\section{Plate-to-membrane sensitivity of a tensioned circular diaphragm}

A uniform pressure difference $p$ loads a flat circular diaphragm of radius $a$, clamped at its rim. Bending resists the load through the flexural rigidity $D$, and a uniform in-plane tension $N$, a force per unit length, resists it through the slope. The centre deflection follows from these quantities for any ratio of the two resistances.

\subsection*{Premises and result}

The diaphragm is thin, homogeneous and isotropic in its plane, with thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$, so that
\begin{equation}
D=\frac{Eh^3}{12(1-\nu^2)} .
\label{eq:D}
\end{equation}
The load is static and the slopes are small. The pressure is small in the sense that the tension keeps its initial value $N=\sigma h$, where $\sigma$ is the biaxial prestress. Tension counts as positive. The deflection $w(r)$ is positive in the direction in which the pressure pushes, and a prime denotes $d/dr$. Clamping means
\begin{equation}
w(a)=0,\qquad w'(a)=0 .
\label{eq:clamp}
\end{equation}
Define the dimensionless tension parameter
\begin{equation}
k=a\sqrt{\frac{N}{D}} .
\label{eq:k}
\end{equation}
For $N>0$ the centre deflection $w_0=w(0)$ is
\begin{equation}
w_0=\frac{pa^2}{4N}\,B(k),\qquad
B(k)=1-\frac{2\,[I_0(k)-1]}{k\,I_1(k)},
\label{eq:result}
\end{equation}
where $I_n$ is the modified Bessel function of the first kind. The mechanical sensitivity at the centre is $w_0/p$.

Both derivations use the downhill slope
\begin{equation}
\theta(r)=-w'(r),\qquad w_0=\int_0^a\theta(r)\,dr .
\label{eq:theta}
\end{equation}
The integral gives $w_0$ because $w(a)=0$. Smoothness at the centre and clamping at the rim give $\theta(0)=\theta(a)=0$.

\subsection*{First derivation: balance of forces}

Let $M_r$ and $M_t$ be the radial and tangential bending moments per unit length, positive when they stretch the face towards positive $w$. For an isotropic plate,
\begin{equation}
M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad
M_t=-D\left(\frac{w'}{r}+\nu w''\right).
\label{eq:moments}
\end{equation}
Let $Q$ be the transverse shear force per unit length on a face whose normal points outward, positive along positive $w$. Moment balance of a small sector element reads $(rM_r)'-M_t=rQ$. Hence
\begin{equation}
Q=M_r'+\frac{M_r-M_t}{r}
=-D\left(w''+\frac{w'}{r}\right)' ,
\label{eq:shear}
\end{equation}
in which the terms with $\nu$ have cancelled.

Now cut out the disc of radius $r$ about the centre. The pressure exerts the force $\pi r^2p$ on it. Along its edge, of length $2\pi r$, the shear contributes $Q$ and the inclined tension contributes $Nw'$ per unit length. Equilibrium requires
\begin{equation}
\pi r^2p+2\pi r\,(Q+Nw')=0 .
\label{eq:disc}
\end{equation}
Inserting $Q$ from \eqref{eq:shear} and $w'=-\theta$ gives a second-order equation for the slope,
\begin{equation}
D\left(\theta''+\frac{\theta'}{r}-\frac{\theta}{r^2}\right)-N\theta=-\frac{pr}{2}.
\label{eq:ode}
\end{equation}

The function $pr/(2N)$ is a particular solution: the bracket vanishes for a slope proportional to $r$, and the term $-N\theta$ supplies the right-hand side. With $s=kr/a$ the homogeneous equation becomes
\begin{equation}
\frac{d^2\theta}{ds^2}+\frac1s\frac{d\theta}{ds}-\left(1+\frac1{s^2}\right)\theta=0,
\end{equation}
the modified Bessel equation of order one. Its solutions are $I_1(s)$ and $K_1(s)$. Since $K_1$ diverges at $s=0$, its coefficient is zero. The condition $\theta(a)=0$ fixes the coefficient of $I_1$, and
\begin{equation}
\theta(r)=\frac{pa}{2N}\left[\frac ra-\frac{I_1(kr/a)}{I_1(k)}\right].
\label{eq:slope}
\end{equation}

The centre deflection follows by integration. Because $I_0'(s)=I_1(s)$ and $I_0(0)=1$,
\begin{equation}
\int_0^a I_1\!\left(\frac{kr}{a}\right)dr=\frac ak\,[I_0(k)-1].
\end{equation}
Therefore
\begin{equation}
w_0=\frac{pa}{2N}\left[\frac a2-\frac{a}{k}\,\frac{I_0(k)-1}{I_1(k)}\right]
=\frac{pa^2}{4N}\left[1-\frac{2[I_0(k)-1]}{kI_1(k)}\right],
\end{equation}
which is \eqref{eq:result}.

\subsection*{Second derivation: minimum energy and a sum of residues}

The second route starts from the potential energy and solves no differential equation for the loaded diaphragm. For axisymmetric deflections the energy is
\begin{equation}
\begin{aligned}
U={}&\pi D\int_0^a\left[w''^2+\frac{w'^2}{r^2}+2\nu\frac{w'w''}{r}\right]r\,dr\\
&+\pi N\int_0^a w'^2\,r\,dr-2\pi p\int_0^a w\,r\,dr .
\end{aligned}
\label{eq:energy}
\end{equation}
The three lines of physics in it are bending, work against the tension, and work of the pressure. The term with $\nu$ integrates to $\pi D\nu[w'^2]_0^a=0$. Integration by parts with $w(a)=0$ turns the last integral into
\begin{equation}
2\int_0^a w\,r\,dr=\int_0^a\theta\,r^2\,dr .
\end{equation}
The energy is thus a functional of the slope alone,
\begin{equation}
\frac U\pi=\int_0^a\left[D\left(\theta'^2+\frac{\theta^2}{r^2}\right)+N\theta^2\right]r\,dr
-p\int_0^a\theta\,r^2\,dr .
\label{eq:Utheta}
\end{equation}

Let $j_n$, $n=1,2,\ldots$, be the positive zeros of the Bessel function $J_1$. The functions $J_1(j_nr/a)$ vanish at $r=0$ and $r=a$, and they form a complete orthogonal set on $(0,a)$ with weight $r$. Write
\begin{equation}
\theta(r)=\sum_{n=1}^{\infty}c_n\,J_1\!\left(\frac{j_nr}{a}\right).
\label{eq:series}
\end{equation}
At a zero of $J_1$ the recurrence relations give $J_1'(j_n)=J_0(j_n)$ and $J_2(j_n)=-J_0(j_n)$. The integrals needed are
\begin{equation}
\begin{aligned}
\int_0^a J_1^2\!\left(\frac{j_nr}{a}\right)r\,dr&=\frac{a^2}{2}J_0^2(j_n),\\
\int_0^a J_1\!\left(\frac{j_nr}{a}\right)r^2\,dr&=-\frac{a^3J_0(j_n)}{j_n}.
\end{aligned}
\label{eq:integrals}
\end{equation}
Integration by parts and Bessel's equation show that the bending form is diagonal in this set, with $j_n^2/a^2$ times the norm as its diagonal entries. Hence
\begin{equation}
\frac U\pi=\sum_{n=1}^{\infty}\left[\frac D2\,(j_n^2+k^2)\,J_0^2(j_n)\,c_n^2
+\frac{pa^3J_0(j_n)}{j_n}\,c_n\right].
\label{eq:diag}
\end{equation}
Each coefficient can be minimised separately:
\begin{equation}
c_n=-\frac{pa^3}{D\,j_n\,J_0(j_n)\,(j_n^2+k^2)} .
\label{eq:cn}
\end{equation}

For large $n$ the magnitude of $J_0(j_n)$ falls as $j_n^{-1/2}$, so $c_n$ falls as $j_n^{-5/2}$. The series \eqref{eq:series} converges uniformly and can be integrated term by term. With $\int_0^aJ_1(j_nr/a)\,dr=a[1-J_0(j_n)]/j_n$,
\begin{equation}
w_0=\frac{pa^4}{D}\,S(k),\qquad
S(k)=\sum_{n=1}^{\infty}\frac{J_0(j_n)-1}{j_n^2\,J_0(j_n)\,(j_n^2+k^2)} .
\label{eq:S}
\end{equation}

To sum the series for $k>0$, consider
\begin{equation}
G(z)=\frac{J_0(z)-1}{z^2\,J_1(z)\,(z^2+k^2)} .
\label{eq:G}
\end{equation}
The zeros of $J_1$ are real and simple. At $z=j_n$ the residue of $G$ is the $n$th term of $S(k)$. Since $G$ is odd, the residue at $-j_n$ is the same. The remaining poles are at $0$ and $\pm ik$. Near the origin $J_0(z)-1\approx-z^2/4$ and $J_1(z)\approx z/2$, so that
\begin{equation}
\operatorname*{Res}_{z=0}G=-\frac1{2k^2}.
\end{equation}
With $J_0(ik)=I_0(k)$ and $J_1(ik)=iI_1(k)$,
\begin{equation}
\operatorname*{Res}_{z=ik}G=\operatorname*{Res}_{z=-ik}G
=\frac{I_0(k)-1}{2k^3I_1(k)} .
\end{equation}

Integrate $G$ around squares centred at the origin with half-side $R_m=(m+\frac34)\pi$, $m$ a large integer. The asymptotic form of $J_1$ is proportional to $z^{-1/2}\cos(z-\frac34\pi)$ in the right half-plane, and the vertical side passes through a maximum of $|\cos(z-\frac34\pi)|$ on the real axis. On the whole square, with the left half covered by parity, $|J_1(z)|$ is therefore at least a constant times $|z|^{-1/2}e^{|\operatorname{Im}z|}$, while $|J_0(z)|$ is at most a constant times the same function. It follows that $|G|$ is bounded by a constant times $|z|^{-7/2}$, and the contour integral tends to zero as $m\to\infty$. The residues add up to zero:
\begin{equation}
2S(k)-\frac1{2k^2}+\frac{I_0(k)-1}{k^3I_1(k)}=0 .
\end{equation}
Thus
\begin{equation}
S(k)=\frac1{4k^2}\left[1-\frac{2[I_0(k)-1]}{kI_1(k)}\right].
\label{eq:sum}
\end{equation}
Since $Dk^2=Na^2$, inserting this in \eqref{eq:S} reproduces \eqref{eq:result}. For $k=3$, the first eight terms of the series give $S=$ 0.009589, and the closed form gives 0.009599.

\subsection*{What each route assumes}

Both routes share the premises of the first subsection: a thin isotropic plate, small slopes, uniform pressure, a rigid clamp, and a tension that the deflection leaves unchanged. They differ in the following points.

\begin{itemize}
\item The force balance assumes the moment laws \eqref{eq:moments}, a deflection smooth enough for \eqref{eq:ode} to hold at each radius, and regularity at the centre. The solution as written takes $N>0$, so that $k$ is real and nonzero.
\item The energy route assumes that equilibrium is the minimum of \eqref{eq:energy} among axisymmetric deflections of finite energy that satisfy the clamp. It uses the completeness of the Bessel set and, for the sum, the residue theorem with the stated bound on $G$.
\item The coefficients \eqref{eq:cn} remain valid at $N=0$. They also describe a minimum under compression as long as $j_1^2+Na^2/D>0$, with $j_1=$ 3.832, within the axisymmetric deflections considered. The closed form \eqref{eq:sum} was derived for $k>0$.
\end{itemize}

\subsection*{Plate and membrane limits}

For small $k$ the power series of the Bessel functions give
\begin{equation}
\frac{2[I_0(k)-1]}{kI_1(k)}
=\frac{1+k^2/16+k^4/576+\cdots}{1+k^2/8+k^4/192+\cdots}
=1-\frac{k^2}{16}+\frac{5k^4}{1152}+\cdots .
\end{equation}
The leading ones cancel in $B(k)$, and the tension drops out of the first term:
\begin{equation}
w_0=\frac{pa^4}{64D}\left(1-\frac{5k^2}{72}+\cdots\right),\qquad k\to0 .
\label{eq:plate}
\end{equation}

For large $k$ the ratio $I_0(k)/I_1(k)$ tends to $1+1/(2k)$, and $1/I_1(k)$ decays exponentially. Hence
\begin{equation}
w_0=\frac{pa^2}{4N}\left(1-\frac2k-\frac1{k^2}+\cdots\right),\qquad k\to\infty .
\label{eq:membrane}
\end{equation}
To first order in $1/k$ this is the deflection of a membrane without rigidity whose radius is $a-\sqrt{D/N}$. The clamp thus acts as a stiff rim of width $\sqrt{D/N}=a/k$.

A capacitive readout with a full-area electrode and a deflection small compared with its gap responds to the mean deflection $\bar w$. From \eqref{eq:slope} and $\int_0^aI_1(kr/a)\,r^2dr=a^3I_2(k)/k$,
\begin{equation}
\bar w=\frac1{a^2}\int_0^a\theta\,r^2\,dr
=\frac{pa^2}{8N}\left[1-\frac{4I_2(k)}{kI_1(k)}\right].
\label{eq:mean}
\end{equation}

\subsection*{A model nitride microphone diaphragm}

Consider a model diaphragm of the low-stress silicon nitride kind with radius 0.4 mm and thickness 500 nm. Its modulus $E=$ 250 GPa and Poisson ratio $\nu=$ 0.25 are assumed, as are the four prestress values in the table. Equation \eqref{eq:D} gives $D=$ 2.78 × 10⁻⁹ J, and the plate limit of the sensitivity is $a^4/(64D)=$ 144 nm/Pa. The other columns follow from \eqref{eq:k}, \eqref{eq:result} and \eqref{eq:mean}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\sigma$ (MPa) & $k$ & $w_0/p$ (nm/Pa) & $a^2/(4N)$ (nm/Pa) & $\bar w/p$ (nm/Pa)\\
\hline
0.1 & 1.70 & 120 & 800 & 40.7\\
1 & 5.37 & 47.8 & 80 & 18.0\\
10 & 17.0 & 7.03 & 8 & 3.14\\
100 & 53.7 & 0.770 & 0.800 & 0.371\\
\hline
\end{tabular}
\end{center}

In each row the sensitivity $w_0/p$ lies below both the plate limit and the membrane limit. In the second row it is less than two thirds of either, so neither limit can replace \eqref{eq:result} there. At 10 MPa the stiff rim has the width $a/k=$ 0.0236 mm.

The two limits cross at $k=4$, here a prestress of 0.556 MPa, and the full sensitivity passes below the crossing at 0.47 times their common value. The curves show $w_0/p$ from \eqref{eq:result} and its plate and membrane limits against $\sigma$, with the radius held at 0.4 mm, the thickness at 500 nm, $E$ at 250 GPa and $\nu$ at 0.25. The full result leaves the plate limit gradually as the prestress rises and approaches the membrane limit from below.

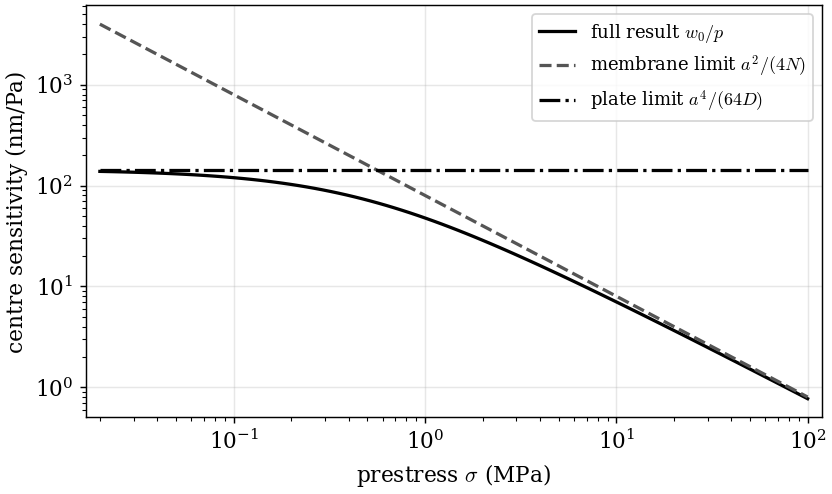

The premise of constant tension can be tested within the model. With no in-plane displacement at the centre and the rim, the deflection adds the mean radial strain
\begin{equation}
\bar\varepsilon=\frac1{2a}\int_0^a\theta^2\,dr,
\end{equation}
because the in-plane displacement contributes nothing to the radial average. The biaxial prestrain is $\sigma(1-\nu)/E$. At 10 MPa and a pressure of 1 Pa, the slope \eqref{eq:slope} gives a ratio of added strain to prestrain of 6.7 × 10⁻⁶. By this measure the tension is unchanged to better than one part in ten thousand.